# Photon-assisted sidebands of interdot tunnelling

Two quantum dots in series between a source and a drain pass a resonant current when their levels line up. If the level difference is modulated with amplitude $A$ at frequency $f$ and the interdot tunnelling is weak, the time-averaged current is a sum of shifted copies of the undriven resonance,

$$I_{\rm sb}(E)=\sum_{n=-\infty}^{\infty}J_n^2\!\left(\frac{A}{hf}\right)I_0(E+nhf).$$

Here $E$ is the mean detuning, $J_n$ is the Bessel function of the first kind, and $I_0$ is the undriven current to second order in the tunnel coupling. We derive this formula from a master equation, bound its error, and evaluate it for a model MOS double dot.

## Premises and conventions

The elementary charge is $e>0$, and the current is counted positive when electrons move from source to drain. We write $\omega=2\pi f$, so that $\hbar\omega=hf$. A bar denotes the average over one drive period. All rates are inverse times.

**P1. States.** Coulomb repulsion restricts the double dot to at most one electron beyond a fixed background, and one level in each dot takes part. The basis states are $|0\rangle$ (no extra electron), $|L\rangle$ and $|R\rangle$ (the extra electron in the left or right dot). Further orbital and valley levels lie outside the model. Energies and rates do not depend on spin, which is conserved in tunnelling, so we use the density matrix $\rho$ summed over spin. It has no elements between states of different electron number.

**P2. Hamiltonian.** With level energies $\varepsilon_L$ and $\varepsilon_R$, the detuning is $\varepsilon=\varepsilon_L-\varepsilon_R$, and

$$H(t)=\frac{\varepsilon(t)}{2}\,\sigma_z+t_c\big(|L\rangle\langle R|+|R\rangle\langle L|\big),\qquad \sigma_z=|L\rangle\langle L|-|R\rangle\langle R|. \tag{1}$$

The tunnel coupling $t_c$ is real and constant; in this convention the splitting at zero detuning is $2t_c$. The mean of the two level energies would add a term proportional to the electron number. That term commutes with $\rho$ by P1 and is dropped.

**P3. Drive.** The drive is classical and acts on the detuning:

$$\varepsilon(t)=E+A\cos\omega t,\qquad \alpha=\frac{A}{hf}. \tag{2}$$

The amplitude $A\ge0$ is an energy, measured from zero to peak. A change $\delta V$ of a gate voltage changes the detuning by $ea\,\delta V$, where the dimensionless lever arm $a$ is the same at zero frequency and at $f$. A voltage amplitude $V_{\rm ac}$ on the gate therefore gives $A=eaV_{\rm ac}$.

**P4. Environment.** We take the limit of large bias, in which the source states that exchange electrons with the dots are filled and the drain states are empty. Electrons enter the left dot at the rate $\Gamma_L$ (both spins together) and leave the right dot at the rate $\Gamma_R$. Detuning noise dephases the two charge states at the rate $\gamma_\varphi$. These three processes are Markovian, their rates are independent of energy and of the drive, and the model contains no other process. The master equation has the Lindblad form

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_{k=1}^{3}\left(C_k\rho C_k^\dagger-\tfrac12\{C_k^\dagger C_k,\rho\}\right), \tag{3}$$

with $C_1=\sqrt{\Gamma_L}\,|L\rangle\langle0|$, $C_2=\sqrt{\Gamma_R}\,|0\rangle\langle R|$ and $C_3=\sqrt{\gamma_\varphi/2}\,\sigma_z$. Bias and drive were switched on in the remote past.

**P5. Weak tunnelling.** Define

$$\gamma=\frac{\Gamma_R}{2}+\gamma_\varphi,\qquad W=\frac{2t_c^2}{\hbar^2\gamma},\qquad \eta=W\left(\frac{1}{\Gamma_L}+\frac{2}{\Gamma_R}\right). \tag{4}$$

Weak tunnelling means $\eta\ll1$. Steps 1 and 2 identify $\gamma$ as the decay rate of the interdot coherence and $W$ as the interdot transfer rate on resonance.

## Step 1. Equations of motion

Call the three populations $p_0$, $p_L$ and $p_R$. Let $c=\langle L|\rho|R\rangle$ be the coherence and $w=p_L-p_R$ the population difference. From Eq. (1), the commutator has the elements

$$[H,\rho]_{LL}=-[H,\rho]_{RR}=-2it_c\,\mathrm{Im}\,c,\qquad [H,\rho]_{LR}=\varepsilon c-t_c w.$$

The operator $C_1$ moves probability from $|0\rangle$ to $|L\rangle$ and leaves $c$ unchanged. The operator $C_2$ moves probability from $|R\rangle$ to $|0\rangle$, and its anticommutator damps $c$ at the rate $\Gamma_R/2$. The operator $C_3$ leaves the populations unchanged and damps $c$ at the rate $\gamma_\varphi$. Equation (3) thus becomes

$$\begin{aligned}
\dot p_0&=-\Gamma_Lp_0+\Gamma_Rp_R,\\
\dot p_L&=\Gamma_Lp_0-\Phi,\\
\dot p_R&=\Phi-\Gamma_Rp_R,\\
\dot c&=-\left(\gamma+\frac{i\varepsilon(t)}{\hbar}\right)c+\frac{it_c}{\hbar}\,w,
\end{aligned} \tag{5}$$

where

$$\Phi=\frac{2t_c}{\hbar}\,\mathrm{Im}\,c \tag{6}$$

is the probability flux from the left dot to the right dot. The populations add to one, so we can eliminate $p_L$:

$$w=1-p_0-2p_R. \tag{7}$$

In a constant or periodic state, each time derivative in Eq. (5) averages to zero. The first three lines then give $\Gamma_L\bar p_0=\bar\Phi=\Gamma_R\bar p_R$. The same mean current crosses all three barriers, and we can compute it at the middle one as $\bar I=e\bar\Phi$.

## Step 2. The undriven resonance

Set $A=0$ and all time derivatives to zero. The last line of Eq. (5) gives

$$c=\frac{it_c\,w}{\hbar\gamma+iE},\qquad \mathrm{Im}\,c=\frac{t_c\,\hbar\gamma\,w}{E^2+\hbar^2\gamma^2}.$$

By Eq. (6) the current is $I_0(E)\,w$, with

$$I_0(E)=\frac{2e\,t_c^2\,\gamma}{E^2+\hbar^2\gamma^2}. \tag{8}$$

This is a Lorentzian of full width $2\hbar\gamma$ at half maximum and of height

$$I_{\rm pk}=I_0(0)=eW.$$

To find $w$, insert the stationary populations $p_0=\Phi/\Gamma_L$ and $p_R=\Phi/\Gamma_R$ into Eq. (7), which gives $w=1-\eta\,\Phi/W$. The stationary current $I_{\rm dc}=e\Phi$ therefore obeys $I_{\rm dc}=I_0\,(1-\eta I_{\rm dc}/I_{\rm pk})$, whose solution is

$$I_{\rm dc}(E)=\frac{I_0(E)}{1+\eta\,I_0(E)/I_{\rm pk}}. \tag{9}$$

Since $I_0$ and $\eta$ are both proportional to $t_c^2$, the function $I_0$ is the term of order $t_c^2$ in the undriven current. Because $I_0\le I_{\rm pk}$, Eq. (9) also gives $0\le I_0-I_{\rm dc}\le\eta I_{\rm pk}$.

## Step 3. Integral form with the drive on

The equation for $c$ is linear and of first order, with $w$ as its source. Multiply it by the integrating factor $\exp[\gamma t+(i/\hbar)\int^t\varepsilon\,dt']$ and integrate from the remote past. The initial value drops out, because $c$ is bounded and $\gamma>0$. In terms of the elapsed time $s$,

$$c(t)=\frac{it_c}{\hbar}\int_0^\infty ds\;e^{-\gamma s}\,e^{-i\theta(t,s)}\,w(t-s). \tag{10}$$

Here $\theta$ is the relative phase that the two charge states accumulate between the times $t-s$ and $t$. By Eq. (2),

$$\theta(t,s)=\frac1\hbar\int_{t-s}^{t}\varepsilon(t')\,dt'=\frac{Es}{\hbar}+\alpha\big[\sin\omega t-\sin\omega(t-s)\big]. \tag{11}$$

The amplitude thus enters through the ratio $\alpha=A/hf$, which is the depth of the phase modulation. Inserting Eq. (10) into Eq. (6) gives

$$\Phi(t)=\frac{2t_c^2}{\hbar^2}\int_0^\infty ds\;e^{-\gamma s}\cos\theta(t,s)\;w(t-s). \tag{12}$$

The equations for $p_R$ and $p_0$ integrate in the same way:

$$p_R(t)=\int_0^\infty ds\,e^{-\Gamma_Rs}\,\Phi(t-s),\qquad p_0(t)=\Gamma_R\int_0^\infty ds\,e^{-\Gamma_Ls}\,p_R(t-s). \tag{13}$$

Equations (7), (12) and (13) form a closed set for $w$, obtained without using P5.

## Step 4. Weak tunnelling keeps the electron on the left

Write $\|g\|$ for the supremum of $|g(t)|$ over all times. Since $|\cos\theta|\le1$, Eq. (12) gives $\|\Phi\|\le W\|w\|$. Equation (13) then gives

$$\|p_R\|\le\frac{W}{\Gamma_R}\|w\|,\qquad \|p_0\|\le\frac{W}{\Gamma_L}\|w\|.$$

The combination $p_0+2p_R$ depends linearly on $w$, and we denote it by $Kw$. Equation (7) and the two bounds become

$$w=1-Kw,\qquad \|Kw\|\le\eta\,\|w\|. \tag{14}$$

For $\eta<1$ the map $w\mapsto1-Kw$ is a contraction. By the Banach fixed-point theorem it has a unique bounded solution, reached by iteration from $w=1$. Each iterate has the period of the drive, because $\theta(t,s)$ has that period in $t$. The solution is therefore periodic, and $\bar I=e\bar\Phi$ from Step 1 applies.

The difference of two probabilities obeys $|w|\le1$, so Eq. (14) yields

$$|1-w(t)|\le\eta$$

at all times. In other words, the extra electron waits in the left dot with a probability of at least $1-\eta$.

We now make the single approximation of the derivation and put $w=1$ in Eqs. (10) and (12). By the last inequality, this changes the flux by at most

$$\frac{2t_c^2}{\hbar^2}\int_0^\infty ds\;e^{-\gamma s}\,\eta=\eta W \tag{15}$$

at any instant. The mean current consequently changes by at most $\eta I_{\rm pk}$, whatever the values of $E$, $A$ and $f$.

## Step 5. Expansion in harmonics

The Jacobi–Anger expansion states that, for real $\alpha$ and $x$,

$$e^{i\alpha\sin x}=\sum_{n=-\infty}^{\infty}J_n(\alpha)\,e^{inx}. \tag{16}$$

The coefficients are real and satisfy $J_{-n}=(-1)^nJ_n$. For $\alpha\ge0$ they obey $|J_n(\alpha)|\le(\alpha/2)^{|n|}/|n|!$. The series therefore converges absolutely and uniformly, and we may integrate it term by term.

Apply Eq. (16) to the factor $e^{i\alpha\sin\omega(t-s)}$ in $e^{-i\theta}$, and its complex conjugate to the factor $e^{-i\alpha\sin\omega t}$:

$$e^{-i\theta(t,s)}=\sum_{m,n}J_m(\alpha)J_n(\alpha)\,e^{i(n-m)\omega t}\,e^{-i(E+nhf)s/\hbar}.$$

Each term depends on $s$ as it would in an undriven double dot with detuning $E+nhf$. With $w=1$, the integral in Eq. (10) reduces to

$$\int_0^\infty ds\;e^{-\gamma s}\,e^{-i(E+nhf)s/\hbar}=\frac{\hbar}{\hbar\gamma+i(E+nhf)},$$

and the coherence to first order in $t_c$ is

$$c^{(1)}(t)=it_c\sum_{m,n}\frac{J_m(\alpha)J_n(\alpha)\,e^{i(n-m)\omega t}}{\hbar\gamma+i(E+nhf)}. \tag{17}$$

## Step 6. Time average

The average of $e^{i(n-m)\omega t}$ over one period is one for $m=n$ and zero otherwise. The double sum in Eq. (17) collapses to a single sum, whose imaginary part is

$$\mathrm{Im}\,\overline{c^{(1)}}=\sum_nJ_n^2(\alpha)\,\frac{t_c\,\hbar\gamma}{(E+nhf)^2+\hbar^2\gamma^2}.$$

Multiplication by $2et_c/\hbar$, as Eq. (6) prescribes, turns each fraction into the Lorentzian of Eq. (8) at the shifted argument $E+nhf$. Together with the bound of Eq. (15), this is the result:

$$\boxed{\;I_{\rm sb}(E)=\sum_{n=-\infty}^{\infty}J_n^2\!\left(\frac{A}{hf}\right)I_0(E+nhf),\qquad \big|\bar I-I_{\rm sb}\big|\le\eta\,I_{\rm pk}\;} \tag{18}$$

The sum is of order $t_c^2$, and the error bound is of order $t_c^4$. The range of validity is that of P1–P5: one level per dot, a sinusoidal drive of the detuning, large bias, constant Markovian rates and small $\eta$. The derivation placed no further condition on $A/hf$ or on $\omega/\gamma$.

## Consequences

**Positions.** Term $n$ is centred at $E=-nhf$, where the right level lies on average $nhf$ above the left one. We call it absorption of $n$ photons for $n>0$ and emission of $|n|$ photons for $n<0$. By P3, neighbouring lines are separated in gate voltage by

$$\Delta V=\frac{hf}{ea}, \tag{19}$$

so their spacing determines the lever arm. Since $J_{-n}^2=J_n^2$ and $I_0$ is even, $I_{\rm sb}$ is even in $E$.

**Sum rules.** Parseval's theorem, applied to Eq. (16) and to its derivative with respect to $x$, gives

$$\sum_nJ_n^2(\alpha)=1,\qquad \sum_nn^2J_n^2(\alpha)=\frac{\alpha^2}{2}. \tag{20}$$

By the first rule, the drive redistributes the resonance without changing its area:

$$\int_{-\infty}^{\infty}I_{\rm sb}\,dE=\int_{-\infty}^{\infty}I_0\,dE=\frac{2\pi e\,t_c^2}{\hbar}.$$

By the second rule, the line centres, weighted with $J_n^2$, have a root-mean-square detuning of $A/\sqrt2$. The first rule and Step 2 also show that using $I_{\rm dc}$ in place of $I_0$ in Eq. (18) changes the sum by at most $\eta I_{\rm pk}$.

**Heights.** Let $b=\hbar\gamma/hf$. At the centre of line $n$, every other line is at least $hf$ away, so its Lorentzian is at most $I_{\rm pk}\,b^2/(1+b^2)$. The weights of those other lines add to at most one, and hence

$$0\le\frac{I_{\rm sb}(-nhf)}{I_{\rm pk}}-J_n^2(\alpha)\le\frac{b^2}{1+b^2}. \tag{21}$$

For $b\ll1$ the heights therefore give the weights $J_n^2(\alpha)$ to within $b^2$. The coupling $t_c$ cancels in the ratio $I_{\rm sb}/I_{\rm pk}$.

**Dependence on amplitude.** The power series of the Bessel functions give $J_0^2=1-\alpha^2/2+O(\alpha^4)$ and $J_{\pm1}^2=\alpha^2/4+O(\alpha^4)$. At small amplitude the first sidebands thus grow as $A^2$ and take up the weight that the central line loses. Their weight reaches its first maximum at $\alpha$ = 1.841. The weight of the central line first vanishes at $\alpha$ = 2.405, the first zero of $J_0$.

## Numerical illustration: a MOS double dot at 40 GHz

Take a model MOS double dot that obeys P1–P4, driven at $f$ = 40 GHz with a gate amplitude $V_{\rm ac}$ = 3 mV. The following parameters are assumed, so the results describe this model:

- tunnel coupling $t_c$ = 0.2 μeV;
- loading rate $\Gamma_L$ = 10 ns⁻¹ and unloading rate $\Gamma_R$ = 10 ns⁻¹;
- dephasing rate $\gamma_\varphi$ = 10 ns⁻¹;
- lever arm $a$ = 0.1.

Equation (4) gives $\gamma$ = 15 ns⁻¹, $W$ = 0.0123 ns⁻¹ and $\eta$ = 0.00369, so P5 is met. The undriven resonance has the height $I_{\rm pk}$ = 1.97 pA and the full width $2\hbar\gamma$ = 19.7 μeV. The error of Eq. (18) is at most 0.0073 pA.

The photon energy is $hf$ = 165 μeV, and Eq. (19) gives a line spacing of 1.65 mV on the gate. With $b$ = 0.0597, Eq. (21) limits the contribution of the other lines at any line centre to 0.0070 pA. The drive amplitude is $A$ = 300 μeV, so that $\alpha$ = 1.81.

The table lists each line's own contribution and the sum of Eq. (18) at its centre. The sum is cut at $|n|=12$, which omits less than a millionth of $I_{\rm pk}$.

| $n$ | Centre $E$ (μeV) | Weight $J_n^2(\alpha)$ | $J_n^2I_{\rm pk}$ (pA) | $I_{\rm sb}$ (pA) |
|---|---|---|---|---|
| 0 | 0 | 0.110 | 0.218 | 0.223 |
| ±1 | ∓165 | 0.338 | 0.667 | 0.670 |
| ±2 | ∓331 | 0.0957 | 0.189 | 0.192 |
| ±3 | ∓496 | 0.0101 | 0.0200 | 0.0215 |

To test the approximation $w=1$, we also solve Eq. (5) without it, expanding every variable in harmonics of $\omega$ up to the eighth and solving the resulting linear system. At $E=-hf$ this gives $\bar I$ = 0.6687 pA, against $I_{\rm sb}$ = 0.6695 pA. The difference lies within the bound of Eq. (18).

At this amplitude each first sideband is 3.01 times as high as the central line. Raising the gate amplitude to 3.98 mV brings $\alpha$ to the first zero of $J_0$. Equation (18) then gives 0.534 pA at $E=\pm hf$, while the sum at zero detuning falls to 0.0045 pA, supplied by the tails of the sidebands.

How is the current shared among the lines as the drive grows? The figure shows $I_{\rm sb}$ at the centres of the central line and the first three sidebands against $\alpha$, with $f$ = 40 GHz and the tunnel coupling and rates fixed as above; vertical lines mark the amplitude of the table and the first zero of $J_0$. The central line falls from $I_{\rm pk}$ = 1.97 pA almost to zero at $\alpha$ = 2.405 and then partly recovers, while the sidebands rise one after another, each to a lower maximum than the one before.

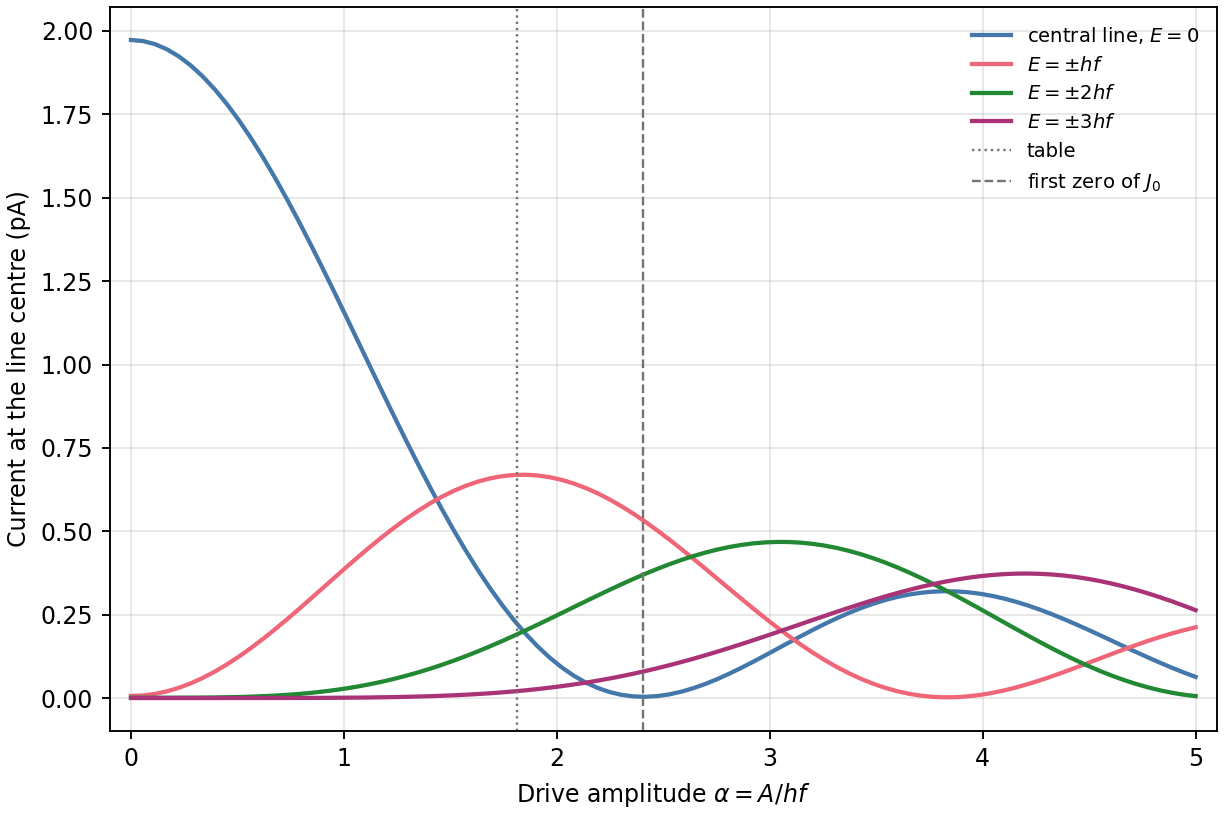

